# A built-in field and step recovery: limits and scaling

## 1. The model and its one field parameter

Take a one-sided p⁺n diode. Its n-type base fills $x>0$, with the edge of the depletion layer at $x=0$. The excess hole density $p(x,t)$ obeys

$$\frac{\partial p}{\partial t}=D\frac{\partial^2p}{\partial x^2}+v\frac{\partial p}{\partial x}-\frac p\tau,\qquad J=-D\frac{\partial p}{\partial x}-vp .$$

Here $J$ is the hole flux in the $+x$ direction, and $v>0$ is a drift velocity *towards* the junction. The premises are:

- low injection, with uniform $D$, $\tau$ and $v$;
- a base deep enough that $p\to0$ at large $x$;
- junction current carried by holes, with the depletion-layer capacitance left out.

**Predict first.** The donor density rises away from the junction as $N\propto e^{x/\ell}$. Which way are holes pushed, and how fast?

In equilibrium the electron current vanishes. For a nondegenerate, neutral base this gives the field $E=-(k_BT/q)\,N'/N=-k_BT/(q\ell)$. It points towards the junction, and so does the hole drift. The Einstein relation $\mu=qD/(k_BT)$ turns the speed into

$$v=\mu|E|=\frac D\ell .$$

Now count dimensions. The quantities $D$, $v$ and $\tau$ contain length and time, so they form one independent dimensionless group. Choose

$$\beta=\frac v2\sqrt{\frac\tau D}=\frac{L}{2\ell},\qquad L=\sqrt{D\tau},\qquad \rho=\sqrt{1+\beta^2}.$$

Equivalently, $\beta^2=\tau/t_d$ with $t_d=4D/v^2=4\ell^2/D$. Thus $\beta$ compares the lifetime with the time in which drift overtakes diffusion.

A frequency adds the group $\omega\tau$. A forward current $I_F$ and a reverse current of magnitude $I_R$ add $r=I_F/I_R$. The answers must therefore have the forms

$$\frac{Y}{G_0}=f(\beta,\omega\tau),\qquad \eta=g(\beta),\qquad \frac{t_s}{\tau}=h(\beta,r),$$

where $Y$ is the admittance, $G_0$ its zero-frequency value, $\eta$ the reclaimable fraction of the stored charge and $t_s$ the storage time.

## 2. Admittance: two crossovers

With time dependence $e^{j\omega t}$, insert $p\propto e^{-\kappa x}$. The decaying solution has

$$\kappa=\frac{v+\sqrt{v^2+4D(1+j\omega\tau)/\tau}}{2D}.$$

The flux entering the base is $J(0)=(D\kappa-v)\,p(0)$. For a small voltage signal, the signal in $p(0)$ is proportional to the voltage, so

$$Y\propto\sqrt{v^2+\frac{4D(1+j\omega\tau)}{\tau}}-v,\qquad
\frac Y{G_0}=\frac{\sqrt{\rho^2+j\omega\tau}-\beta}{\rho-\beta}.$$

**Predict first.** Does a strong confining field remove the diffusion capacitance?

Expand for $\omega\tau\ll\rho^2$, using $1/(\rho-\beta)=\rho+\beta$:

$$\frac Y{G_0}=1+j\omega\tau\,\frac{\rho+\beta}{2\rho}+(\omega\tau)^2\frac{\rho+\beta}{8\rho^3}+\dots$$

The capacitance is $C=G_0\tau(\rho+\beta)/(2\rho)$. It rises from $G_0\tau/2$ without a field to $G_0\tau$ under strong confinement. At fixed conductance, the field doubles it.

At high frequency, $\omega\tau\gg\rho^2$, the numerator becomes

$$\sqrt{\rho^2+j\omega\tau}-\beta=\sqrt{j\omega\tau}-\beta+\frac{\rho^2}{2\sqrt{j\omega\tau}}+\dots$$

The leading term is the diffusive square root, with a phase of one eighth of a turn. The field enters first through the constant $-\beta$.

For $\beta\gg1$ the low-frequency range itself contains a capacitive part, $1\ll\omega\tau\ll\beta^2$. When $|1+j\omega\tau|\ll\beta^2$,

$$\frac Y{G_0}\simeq(1+j\omega\tau)\left(1-\frac{j\omega\tau}{4\beta^2}\right).$$

The diode then acts as a conductance in parallel with a capacitance. Two frequencies mark the borders:

- $\omega_1=1/(\eta\tau)$, with $\eta=(\rho+\beta)/(2\rho)$, where the low-frequency susceptance equals $G_0$;
- $\omega_2=\rho^2/\tau=1/\tau+v^2/(4D)$, where the two terms under the square root have equal magnitude.

## 3. The reclaimable fraction

Let a steady forward current store the profile $p\propto e^{-\kappa_0x}$, where $\kappa_0=(\rho+\beta)/L$ is the zero-frequency $\kappa$. At $t=0$ the junction edge is switched to $p=0$ and held there. Each hole either reaches the junction or recombines.

**Predict first.** Without a field, what fraction returns?

Let $u(x)$ be the probability that a hole starting at $x$ reaches the junction before it recombines. It obeys

$$Du''-vu'-\frac u\tau=0,\qquad u(0)=1,\qquad u(\infty)=0,$$

so $u=e^{-\lambda x}$ with $\lambda=(\rho-\beta)/L$. Averaging over the stored profile gives

$$\eta=\int_0^\infty\kappa_0e^{-\kappa_0x}e^{-\lambda x}\,dx=\frac{\kappa_0}{\kappa_0+\lambda}
=\frac12\left(1+\frac vR\right),\qquad R=\sqrt{v^2+\frac{4D}\tau}.$$

Without a field, half returns. This $\eta$ is also the factor in the capacitance: $C=\eta\,G_0\tau$.

The two limits follow from $\eta=(1+\beta/\rho)/2$:

$$\eta=\frac12+\frac\beta2-\frac{\beta^3}4+\dots\quad(\beta\ll1),\qquad
\eta=1-\frac1{4\beta^2}+\frac3{16\beta^4}-\dots\quad(\beta\gg1).$$

A weak field acts at first order. A strong field leaves a loss of $1/(4\beta^2)=\ell^2/L^2$, so halving $\ell$ cuts the leading loss to a quarter. The midpoint $\eta=3/4$ lies at $\beta=1/\sqrt3$, or $\ell=\sqrt3\,L/2$.

**Check yourself.** What happens if the doping gradient is reversed? Then $\beta\to-\beta$ while $\rho$ stays the same, so $\eta\to1-\eta$. The returned and lost fractions change places.

## 4. Storage time at constant reverse current

Now let the circuit hold the current at $-I_R$ after $t=0$. Storage ends at $t_s$, when $p(0,t_s)=0$. The small equilibrium hole density is neglected in this condition.

**Predict first.** Which function must be inverted: the flux response to a density step, or the density response to a flux step? The current is prescribed, so it is the second.

Write $\theta=t/\tau$. In units of $\sqrt{\tau/D}$, the density at the edge after a unit flux impulse has the Laplace transform $1/(\sqrt{\rho^2+s}-\beta)$, with $s$ conjugate to $\theta$. Its inverse is

$$G(\theta)=e^{-\theta}\left[\frac{e^{-\beta^2\theta}}{\sqrt{\pi\theta}}+\beta\left(1+\operatorname{erf}(\beta\sqrt\theta)\right)\right].$$

Integration from zero gives the response to a flux step:

$$S(\theta)=\rho\operatorname{erf}(\rho\sqrt\theta)+\beta-\beta e^{-\theta}\left[1+\operatorname{erf}(\beta\sqrt\theta)\right],\qquad S(\infty)=\rho+\beta.$$

Reversal adds a step of size $-(I_F+I_R)$ to the steady state of $I_F$. Hence $p(0,t)\propto I_FS(\infty)-(I_F+I_R)S(\theta)$, and with $\theta_s=t_s/\tau$

$$\boxed{\;S(\theta_s)=w\,(\rho+\beta),\qquad w=\frac{I_F}{I_F+I_R}=\frac r{1+r}\;}$$

Since $G>0$, there is one root.

### Weak field

At $\beta=0$ the condition is $\operatorname{erf}\sqrt{\theta_0}=w$. Put $\theta_s=\theta_0+\beta\theta_1$ and collect the terms of first order in $\beta$:

$$\theta_1=\sqrt{\pi\theta_0}\left[1-(1-w)e^{\theta_0}\right].$$

### Strong field

**Predict first.** What remains of $S$ when $\beta^2\theta_s\gg1$?

Both error functions tend to 1, with corrections that carry the factor $e^{-\beta^2\theta_s}$. Then $S\simeq\rho+\beta-2\beta e^{-\theta_s}$, and

$$\frac{t_s}\tau\simeq\ln\left(1+\frac{I_F}{I_R}\right)-\ln\frac{\rho+\beta}{2\beta}
\simeq\ln\left(1+\frac{I_F}{I_R}\right)-\frac1{4\beta^2}.$$

As $\beta\to\infty$ at fixed $r$, the storage time tends to $\tau\ln(1+I_F/I_R)$. The leading shortfall is $D/v^2=\ell^2/D$, a time that does not contain $\tau$.

The logarithm is also an upper bound for every $\beta$. The charge obeys $\dot Q=-I_R-Q/\tau$ with $Q(0)=I_F\tau$, so

$$Q(t_s)=I_R\tau\left[(1+r)e^{-\theta_s}-1\right].$$

Because $p\ge0$ until $t_s$, this charge cannot be negative, and therefore $\theta_s\le\ln(1+r)$.

### Extremes of the current ratio

For a very strong reverse current, $w\ll1$, expand $S$ at small $\theta$: $S\simeq2\sqrt{\theta/\pi}+\beta\theta$. With $X=w(\rho+\beta)$ and $\beta X\ll1$,

$$\theta_s\simeq\frac{\pi X^2}4\left(1-\frac{\pi\beta X}2\right).$$

The storage time is then quadratic in $w$, even in a strong field. For $\theta_s/w$ the limits $\beta\to\infty$ and $w\to0$ do not commute. For $\beta\gg1$ the quadratic law reads $\theta_s\simeq\pi\beta^2w^2$, while the logarithm reads $\theta_s\simeq w$ at small $w$. The two leading forms meet at

$$w_*=\frac1{\pi\beta^2},\qquad \frac{I_R}{I_F}=\pi\beta^2-1 .$$

$I_R/I_F$ is varied at fixed $\beta=$ 10, and the storage time from the boxed condition is plotted with its two leading forms. The full curve leaves the logarithm and bends over to the steeper quadratic law as the reverse current grows. Where the two forms cross, it lies below both.

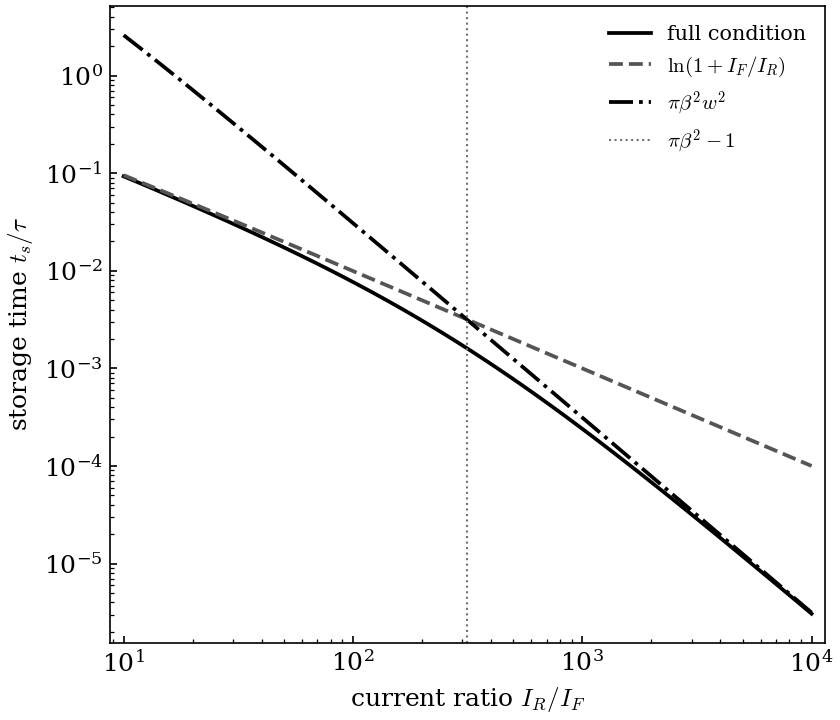

For a very weak reverse current, $r\to\infty$, compare the shortfalls below $\ln(1+r)$. At fixed $\beta>0$ the shortfall tends to the constant $\ln[(\rho+\beta)/(2\beta)]$. At $\beta=0$ the large-argument form of $\operatorname{erfc}$ gives $\theta_s\simeq\ln(1+r)-\tfrac12\ln(\pi\theta_s)$, and the shortfall grows without limit.

## 5. The tail

**Predict first.** When $p(0)$ reaches zero, is the base empty?

Insert the strong-field $\theta_s$ into $Q(t_s)$:

$$Q(t_s)\simeq I_R\tau\,\frac{\rho-\beta}{2\beta}\simeq\frac{I_R\tau}{4\beta^2}=I_R\frac{\ell^2}D,\qquad
\frac{Q(t_s)}{I_F\tau}\simeq\frac1{4\beta^2r}.$$

Some charge remains, but as a fraction of $I_F\tau$ it falls as $\beta^{-2}$ at fixed $r$. It is an upper bound on the charge that the tail can deliver, since part of it recombines.

The duration shrinks as well. After $t_s$ hold $p(0)=0$, and substitute

$$p=e^{-vx/(2D)}\,e^{-\rho^2(t-t_s)/\tau}\,W(x,t).$$

The drift and recombination terms cancel, which leaves $\partial W/\partial t=D\,\partial^2W/\partial x^2$ with $W(0,t)=0$. At $t_s$ the profile lies below the original steady profile, so $W$ is bounded. By the maximum principle its largest value does not grow. The density is therefore bounded by an envelope with decay time

$$t_{\rm tail}=\frac\tau{\rho^2}=\left(\frac1\tau+\frac{v^2}{4D}\right)^{-1},$$

which tends to $4\ell^2/D$ for $\beta\gg1$. In the limit $\beta\to\infty$ at fixed $\tau$, $I_F$ and $I_R$, both the charge and the duration of the tail vanish.

## 6. Numbers for a diffused step-recovery diode

Take a model of a diffused silicon diode with $\ell=$ 500 nm at 300 K. Its hole diffusivity $D=$ 10 cm²/s and lifetime $\tau=$ 100 ns are assumed. The currents are $I_F=$ 10 mA and $I_R=$ 20 mA. The results below belong to this model.

**Predict first.** Is $\beta$ above or below 1? Compare $L=$ 10000 nm with $2\ell$. The result is $\beta=$ 10, on the strong-field side. The field has magnitude 517 V/cm, and the drift velocity is 2.00 × 10⁵ cm/s.

The unreclaimed fraction is $1-\eta=$ 0.00248. The storage time from the boxed equation is 40.30 ns, against the logarithmic limit of 40.55 ns. The difference is close to $\ell^2/D=$ 0.250 ns. The tail envelope decays in 0.990 ns.

Now stretch the doping profile and keep everything else fixed:

| $\ell$ (nm) | $\beta$ | $\eta$ | $t_s$ (ns) | $Q(t_s)/(I_F\tau)$ | $t_{\rm tail}$ (ns) |
|---|---|---|---|---|---|
| 500 | 10 | 0.998 | 40.3 | 0.00499 | 0.990 |
| 5000 | 1 | 0.854 | 26.3 | 0.307 | 50 |
| 50000 | 0.100 | 0.550 | 10.8 | 0.693 | 99.0 |
| no field | 0 | 1/2 | 9.28 | 0.734 | 100 |

Down the table the storage time falls and the residual charge rises. Without the field, more than half of the stored charge is still in the base when storage ends. For the third row, the weak-field formula $\theta_0+\beta\theta_1$ gives 10.7 ns.

The border $\beta=1$, or $\tau=4\ell^2/D$, can be reached by changing one parameter at a time from the first row:

| Parameter changed | Scaling of $\beta$ | Value at $\beta=1$ | Strong-field side |
|---|---|---|---|
| $\ell$ | $\ell^{-1}$ | 5000 nm | smaller $\ell$ |
| $\tau$ | $\tau^{1/2}$ | 1 ns | larger $\tau$ |
| $D$ at fixed $\ell$ | $D^{1/2}$ | 0.100 cm²/s | larger $D$ |

Three crossovers belong to the drive. The admittance turns capacitive near $\omega_1=$ 1.00 × 10⁷ s⁻¹ and diffusive near $\omega_2=$ 1.01 × 10⁹ s⁻¹. The logarithmic storage law gives way to the quadratic one near $I_R/I_F=$ 313.

**Last prediction.** Double $\tau$ at fixed $\ell$, $D$ and $r$. What happens to the storage time and to the tail?

In the strong-field regime the leading storage time doubles, while the tail time stays near $4\ell^2/D$. 